**Question.** I model an InP HEMT at 15 K and 5 GHz by a gate resistance $r_{gs}$ = 2 Ω in series with $C_{gs}$, a transconductance $g_m$ with $f_T=g_m/2\pi C_{gs}$ = 200 GHz, and an output resistance $1/g_{ds}$ = 50 Ω. The noise temperature of $r_{gs}$ is $T_g$ = 15 K, that of $g_{ds}$ is $T_d$ = 500 K. All these device parameters are assumed. How do $T_{min}$ and the ratio

$$\rho=\frac{4T_0R_nG_{opt}}{T_{min}}$$

with $T_0$ = 290 K respond if I change one thing at a time:

1. raise the frequency to 10 GHz,
2. raise $T_d$ to 2000 K,
3. raise $T_g$ to 60 K,
4. double the number of identical parallel gate fingers?

---

**Answer.** Changes 1 and 2 lower $\rho$ and roughly double $T_{min}$, by identical amounts. Change 3 raises both. Change 4 leaves both alone.

### The bound from positivity

Take a linear two-port with classical noise, represented by a series voltage $e$ and a shunt current $i$ at its input. With source admittance $Y_s=G_s+jB_s$, the convention is

$$T_n=T_{min}+\frac{T_0R_n}{G_s}|Y_s-Y_{opt}|^2 .$$

The source sees the total noise current $i+Y_se$, so $T_n=\langle|i+Y_se|^2\rangle/(4kG_s\Delta f)$. Comparing coefficients of $Y_s$ gives the correlation matrix of $(e,i)$ in units of $4kT_0\Delta f$, with $t=T_{min}/T_0$:

$$C=\begin{pmatrix}R_n & t/2-R_nY_{opt}^*\\ t/2-R_nY_{opt} & R_n|Y_{opt}|^2\end{pmatrix},\qquad \det C=t\left(R_nG_{opt}-\frac t4\right).$$

A correlation matrix is positive semidefinite, so $\det C\ge0$. For $t>0$ this means $T_{min}\le4T_0R_nG_{opt}$, or $\rho\ge1$. Positivity sets no upper limit on $\rho$.

### What the transistor model adds

Let the two noise sources be independent, and omit feedback capacitance and gate leakage. Referring the drain noise current $i_d$ to the source voltage multiplies it by $[1+j\omega C_{gs}(Z_s+r_{gs})]/g_m$. With $Z_s=R_s+jX_s$ and $A=T_dg_{ds}(f/f_T)^2$,

$$T_n=\frac{T_gr_{gs}+A\left[(R_s+r_{gs})^2+(X_s-1/\omega C_{gs})^2\right]}{R_s}.$$

The minimum lies at $X_{opt}=1/\omega C_{gs}$ and

$$R_{opt}=\sqrt{r_{gs}^2+T_gr_{gs}/A},\qquad T_{min}=2A(R_{opt}+r_{gs}).$$

Around it, $T_n=T_{min}+A|Z_s-Z_{opt}|^2/R_s$. Converting impedances to admittances gives $T_0R_n=A|Z_{opt}|^2$. Since $G_{opt}=R_{opt}/|Z_{opt}|^2$, it follows that $T_0R_nG_{opt}=AR_{opt}$ and

$$\rho=\frac{2}{1+r_{gs}/R_{opt}} .$$

For $T_g\ge0$, $R_{opt}\ge r_{gs}$, hence $1\le\rho<2$ for positive $r_{gs}$ and $A$. The lower end is reached at $T_g=0$, where a single noise source remains and $e$ and $i$ are fully correlated.

### Predicting the response

Define

$$x=\frac{T_g}{T_dg_{ds}r_{gs}}\left(\frac{f_T}{f}\right)^2,\qquad s=\frac{R_{opt}}{r_{gs}}=\sqrt{1+x}.$$

Then

$$2-\rho=\frac{2}{1+s},\qquad T_{min}=2Ar_{gs}(1+s),\qquad (2-\rho)\,T_{min}=4Ar_{gs}.$$

Your starting point has $x$ = 1200, so $s$ is close to $\sqrt x$.

1. **Frequency doubled.** $x$ falls to a quarter and $s$ to nearly half. The gap $2-\rho$ therefore nearly doubles, so $\rho$ falls. The product $4Ar_{gs}$ quadruples, so $T_{min}$ slightly more than doubles.
2. **$T_d$ quadrupled.** $A$ and $x$ change by the same factors as in case 1, so $\rho$ and $T_{min}$ do too. The difference is in the matching: $X_{opt}$ halves in case 1 and stays put here.
3. **$T_g$ quadrupled.** $x$ quadruples at fixed $A$. The gap falls to slightly more than half, so $\rho$ rises. The product $4Ar_{gs}$ is fixed, so $T_{min}$ nearly doubles.
4. **Fingers doubled.** $g_m$, $C_{gs}$ and $g_{ds}$ double while $r_{gs}$ halves. Both $x$ and $Ar_{gs}$ are unchanged, and so are $\rho$ and $T_{min}$. $R_{opt}$ halves.

### The numbers

| Case | $R_{opt}$ (Ω) | $\rho$ | $2-\rho$ | $T_{min}$ (K) |
|---|---:|---:|---:|---:|
| Start | 69.3 | 1.94 | 0.0561 | 0.891 |
| 1. Frequency | 34.7 | 1.89 | 0.109 | 1.83 |
| 2. $T_d$ | 34.7 | 1.89 | 0.109 | 1.83 |
| 3. $T_g$ | 139 | 1.97 | 0.0285 | 1.76 |
| 4. Fingers | 34.7 | 1.94 | 0.0561 | 0.891 |

In case 1 the gap grows by a factor 1.94 and $T_{min}$ by 2.06. In case 3 the factors are 0.507 and 1.97.

Thus a rise in $T_{min}$ does not fix the direction of $\rho$: extra drain noise moves the model towards the positivity bound $\rho=1$, and extra gate noise moves it away.

The plot below shows $\rho$ against $T_{min}$ when either $T_g$ is varied at $T_d$ = 500 K and $f$ = 5 GHz, or $T_d$ or $f$ is varied alone at $T_g$ = 15 K, with $r_{gs}$ = 2 Ω, $1/g_{ds}$ = 50 Ω and $f_T$ = 200 GHz throughout. The two curves cross at your starting point: towards higher $T_{min}$, $\rho$ rises along the first and falls along the second, where cases 1 and 2 share one point.

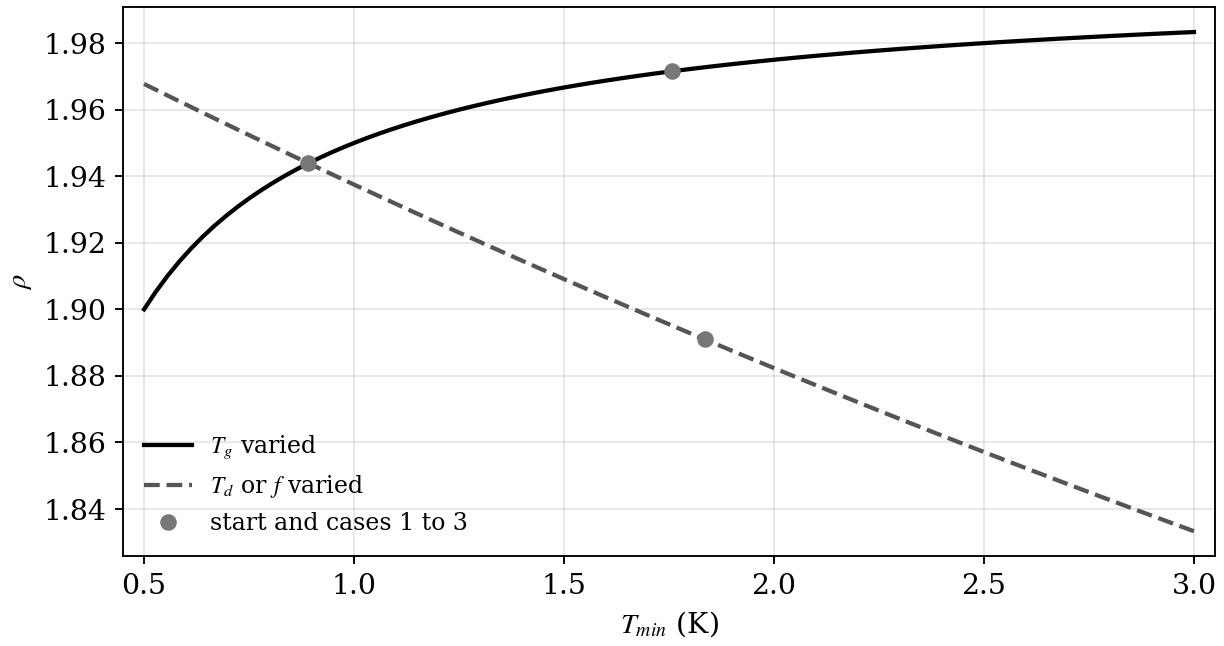

